APPENDIX: ESCAPE PROBABILITY OF AN OPPOSITELY CHARGED FRENKEL PAIR

A vacancy and an interstitial of opposite charge start at separation r₀. Their diffusion either brings them to a contact radius R, where they annihilate, or lets them separate for good. The probability of the second outcome is derived here for an unscreened Coulomb attraction.

1. Premises and conventions

(a) One pair moves in an unbounded, homogeneous and isotropic medium of static relative permittivity ε_r. No other charges act on it, and the macroscopic permittivity is used at every separation from R outwards.

(b) The charges q_V of the vacancy and q_I of the interstitial have opposite signs and stay fixed during the motion.

(c) Both defects perform overdamped Brownian motion with constant diffusion coefficients D_V and D_I, whose sum is positive. The random displacements of the two defects are independent. By the Einstein relation, a force F adds a mean velocity D_V F/(k_B T) or D_I F/(k_B T) to the respective defect.

(d) The pair annihilates when its separation first reaches R. The initial separation satisfies r₀ > R > 0.

(e) Escape means that the separation never reaches R.

In SI units the interaction energy is

U(r) = −|q_V q_I| / (4π ε₀ ε_r r).   (A1)

The Onsager length is defined as a positive quantity,

r_c = |q_V q_I| / (4π ε₀ ε_r k_B T),   (A2)

so that U(r)/(k_B T) = −r_c/r. At r = r_c the attraction energy has the magnitude k_B T.

2. Equation for the relative motion

Let r be the vector from the vacancy to the interstitial, r its length and r̂ its direction. The force on the interstitial is

F = −∇U = −k_B T (r_c/r²) r̂,   (A3)

and the force on the vacancy is −F. During a short time τ the interstitial has the mean displacement D_I F τ/(k_B T) and the vacancy has −D_V F τ/(k_B T). Subtraction gives the mean change of r as (D_I + D_V) F τ/(k_B T). The variances of independent displacements add, so each Cartesian component of r acquires the variance 2(D_I + D_V)τ. The separation vector therefore diffuses with

D = D_V + D_I   (A4)

and drifts with the velocity D F/(k_B T).

Let p(r,t) be the probability density, per unit volume of separation space, of pairs that still exist. It obeys the Fokker–Planck equation ∂p/∂t = −∇·J with J = −D∇p + D F p/(k_B T).

The interaction and the contact sphere are unchanged by rotations, so the escape probability depends on r₀ but not on the initial direction. The initial direction may then be averaged over the sphere, which makes p a function of r and t. With (A3) the radial flux density is

J = −D (∂p/∂r + r_c p/r²).   (A5)

Since d exp(−r_c/r)/dr = (r_c/r²) exp(−r_c/r), this is the same as

J = −D exp(r_c/r) ∂/∂r [exp(−r_c/r) p].   (A6)

Two abbreviations simplify what follows:

h = exp(−r_c/r) p,   w = r² exp(r_c/r).   (A7)

They give r²p = w h and r²J = −D w ∂h/∂r. Conservation of probability in spherical symmetry, r² ∂p/∂t = −∂(r²J)/∂r, becomes

w ∂h/∂t = D ∂/∂r (w ∂h/∂r).   (A8)

3. An auxiliary outer sphere

Escape to infinity is reached through a problem on a finite interval. Place a second absorbing sphere at radius L > r₀, and let E_L be the probability that the separation reaches L before R. Absorption at both spheres means h = 0 at r = R and at r = L. The initial condition is 4πr²p = δ(r − r₀), or

w h = δ(r − r₀)/(4π) at t = 0.   (A9)

Separation of variables in (A8) leads to the eigenvalue problem

D (w yₙ′)′ = −λₙ w yₙ,   yₙ(R) = yₙ(L) = 0.   (A10)

On the interval from R to L the weight w is smooth and positive, so this is a regular Sturm–Liouville problem. Its eigenfunctions are complete and can be normalised by ∫ w yₙ yₘ dr = δₙₘ. The normalised eigenfunctions are uniformly bounded, and λₙ grows as n².

The eigenvalues are positive. Multiplying (A10) by yₙ and integrating by parts, with vanishing boundary terms, gives

λₙ = D ∫ w (yₙ′)² dr.   (A11)

The right side could vanish only for constant yₙ, and the boundary conditions would then make yₙ zero, contrary to its normalisation.

Expansion of the initial condition (A9) yields

h(r,t) = (1/4π) Σₙ yₙ(r) yₙ(r₀) exp(−λₙt).   (A12)

Because every λₙ is positive and the smallest one bounds the decay, the survival probability 4π∫ w h dr tends to zero at long times. The separation thus leaves the interval with probability 1, and the probability of reaching R first is 1 − E_L.

4. Time-integrated density and current

Integrating (A12) over all times defines

H(r) = ∫₀^∞ h(r,t) dt = (1/4π) Σₙ yₙ(r) yₙ(r₀)/λₙ.   (A13)

The bounds on yₙ and the growth of λₙ make this series uniformly convergent. Hence H is continuous, including at r₀, and vanishes at R and L.

Applying the operator of (A10) to H and using completeness, Σₙ w(r) yₙ(r) yₙ(r₀) = δ(r − r₀), gives

D (w H′)′ = −δ(r − r₀)/(4π).   (A14)

The net probability that crosses the sphere of radius r outwards during the whole process is the time integral of 4πr²J:

K(r) = −4πD w(r) H′(r).   (A15)

Equation (A14) then reads K′(r) = δ(r − r₀). Thus K is constant on either side of r₀ and rises by 1 there. Its constants follow from the two exits. At the inner sphere probability flows inwards, and at the outer sphere it flows outwards:

K = −(1 − E_L) for R < r < r₀,
K = E_L for r₀ < r < L.   (A16)

The difference between the two values is 1, as required.

5. Probability of reaching the outer sphere first

Define the integral

S(a,b) = ∫ₐᵇ dr/w(r) = ∫ₐᵇ exp(−r_c/r) dr/r².   (A17)

The derivative of exp(−r_c/r)/r_c equals the integrand, so

S(a,b) = [exp(−r_c/b) − exp(−r_c/a)]/r_c.   (A18)

From (A15) and (A16), H′ = (1 − E_L)/(4πD w) inside r₀ and H′ = −E_L/(4πD w) outside it. Integration from R, where H = 0, up to r₀ gives

H(r₀) = (1 − E_L) S(R,r₀)/(4πD).   (A19)

Integration from r₀ to L, where H = 0, gives

H(r₀) = E_L S(r₀,L)/(4πD).   (A20)

Since H is continuous, the two values agree:

(1 − E_L) S(R,r₀) = E_L S(r₀,L).   (A21)

The diffusion coefficient has cancelled. It sets the duration of the process but not the division between the two exits. With S(R,r₀) + S(r₀,L) = S(R,L), the solution is

E_L = S(R,r₀)/S(R,L)
    = [exp(−r_c/r₀) − exp(−r_c/R)] / [exp(−r_c/L) − exp(−r_c/R)].   (A22)

6. Removal of the outer sphere

It remains to show that the limit of E_L for L → ∞ is the probability of escape as defined in premise (e). Consider the motion without the outer sphere and follow each path until it reaches R, if it does.

A path that reaches R does so after a finite time. The drift is bounded for r ≥ R, so the separation remains finite during any finite time and has a largest value along this path. For every L above that value, the path reaches R before L. Conversely, a path that never reaches R must leave each finite interval through its outer end, apart from a set of paths of probability zero, because exit from the interval is certain.

The events "L is reached before R" shrink as L grows, and their common part is therefore the event of escape, up to probability zero. By continuity of probability, the escape probability is P(r₀) = lim E_L for L → ∞. Since exp(−r_c/L) tends to 1, the result is

P(r₀) = [exp(−r_c/r₀) − exp(−r_c/R)] / [1 − exp(−r_c/R)].   (A23)

7. Verification by the first step of the motion

A second argument, which uses the drift and variance of section 2, checks the solution (A23). Take a starting separation r > R and let the pair move for a short time τ. The chance of reaching R within τ vanishes faster than τ as τ → 0. To first order in τ, the escape probability at the start therefore equals its mean over the displaced positions. Expanding this mean with that drift and variance gives

∇²P − (r_c/r²) dP/dr = 0,   (A24)

or, for a function of r alone,

P″ + (2/r − r_c/r²) P′ = 0.   (A25)

One integration gives P′ = c exp(−r_c/r)/r², and a second gives P = c₁ + c₂ exp(−r_c/r). The condition P(R) = 0 expresses annihilation at contact. The limit P → 1 for r → ∞ follows from (A23). These two conditions fix c₁ and c₂ and return (A23), which thus satisfies the first-step equation.

8. Consequences

Limits. Equation (A23) gives P = 0 at r₀ = R. For r_c → 0 at fixed R and r₀, expansion of the exponentials to first order gives

P → 1 − R/r₀,   (A26)

the escape probability of a pair without interaction. For R → 0 at fixed r_c and r₀, exp(−r_c/R) vanishes and

P → exp(−r_c/r₀).   (A27)

Effect of the attraction. The substitution s = 1/r in (A17) turns (A23) into a ratio of two integrals of exp(−r_c s). The numerator runs from 1/r₀ to 1/R and the denominator from 0 to 1/R. The integrand decreases with s, so its mean over the upper part of the range is smaller than its mean over the whole range. The ratio of the integrals is then smaller than the ratio of the interval lengths, which is 1 − R/r₀. Attraction therefore lowers the escape probability at every r₀ > R.

Effective capture radius. The probability of annihilation is

1 − P = [1 − exp(−r_c/r₀)] / [1 − exp(−r_c/R)].   (A28)

For r₀ → ∞ the numerator approaches r_c/r₀, and r₀(1 − P) tends to

R_eff = r_c / [1 − exp(−r_c/R)].   (A29)

Without interaction r₀(1 − P) equals R, so R_eff takes the place of the contact radius for distant pairs. The denominator of (A29) is smaller than 1 and, by the inequality 1 − exp(−x) < x for x > 0, also smaller than r_c/R. Hence R_eff exceeds both r_c and R.

Separation for even odds. Setting P = 1/2 in (A23) gives exp(−r_c/r₀) = [1 + exp(−r_c/R)]/2. The corresponding separation is

r_½ = r_c / ln{2/[1 + exp(−r_c/R)]}.   (A30)

9. Numerical illustration: a charged pair in silicon

Consider a model pair in silicon at 300 K, with a vacancy of charge −2e and an interstitial of charge +e. The static relative permittivity is 11.7 (compiled value at 300 K, Ioffe Institute). The contact radius is assumed to be R = 0.5 nm and the initial separation r₀ = 5 nm. The results below belong to this model pair.

The product of the charge magnitudes is 2e². Equation (A2) gives

r_c = 2e²/(4π ε₀ ε_r k_B T) = 9.52 nm.

The initial separation is smaller than r_c. The attraction energy at the start has the magnitude 49.2 meV, compared with k_B T = 25.9 meV. The two exponentials in (A23) are

exp(−r_c/r₀) = 0.149,
exp(−r_c/R) = 5.37 × 10⁻⁹.

Their insertion into (A23) yields the escape probability

P = 0.149,

and the probability of annihilation is 1 − P = 0.851. With the same R and r₀ but no interaction, (A26) gives P = 0.900. The attraction thus reduces the escape probability by a factor of 6.04.

From (A30), escape and annihilation become equally probable at an initial separation of 13.7 nm. The effective capture radius from (A29) is 9.52 nm, which is 19.0 times the assumed contact radius.

The plot below shows the escape probability against the initial separation r₀, with and without the attraction, for the model pair at 300 K with R = 0.5 nm. The attraction lowers the curve at every separation shown and moves the point of even odds from 1 nm out to r_½, marked by the vertical line.

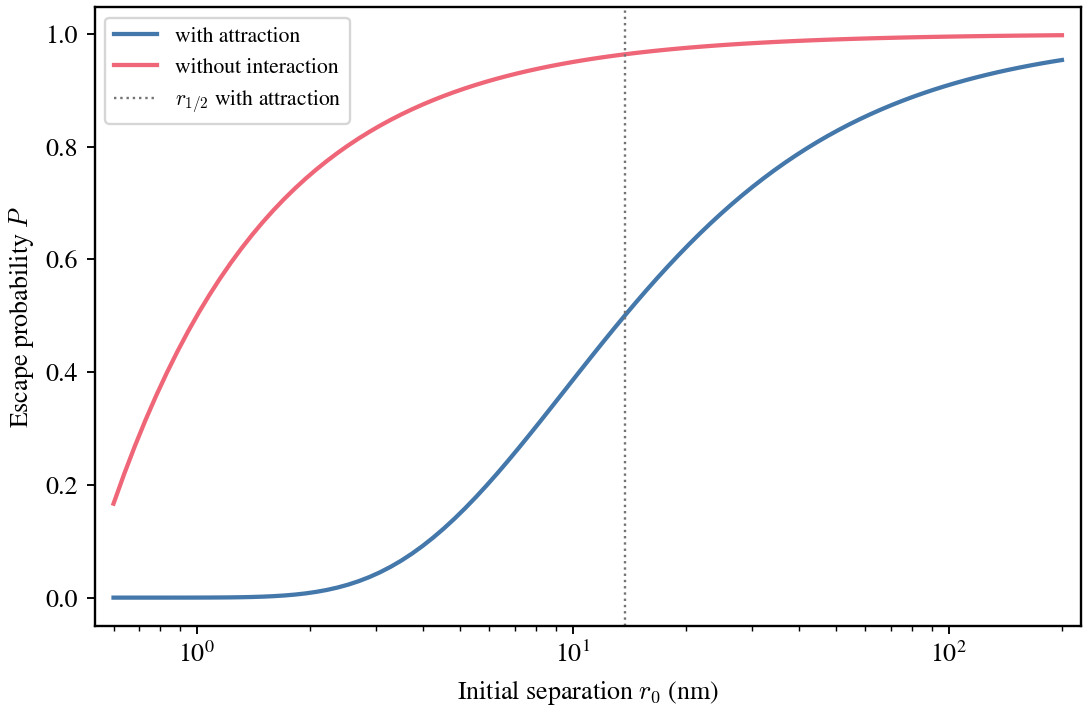

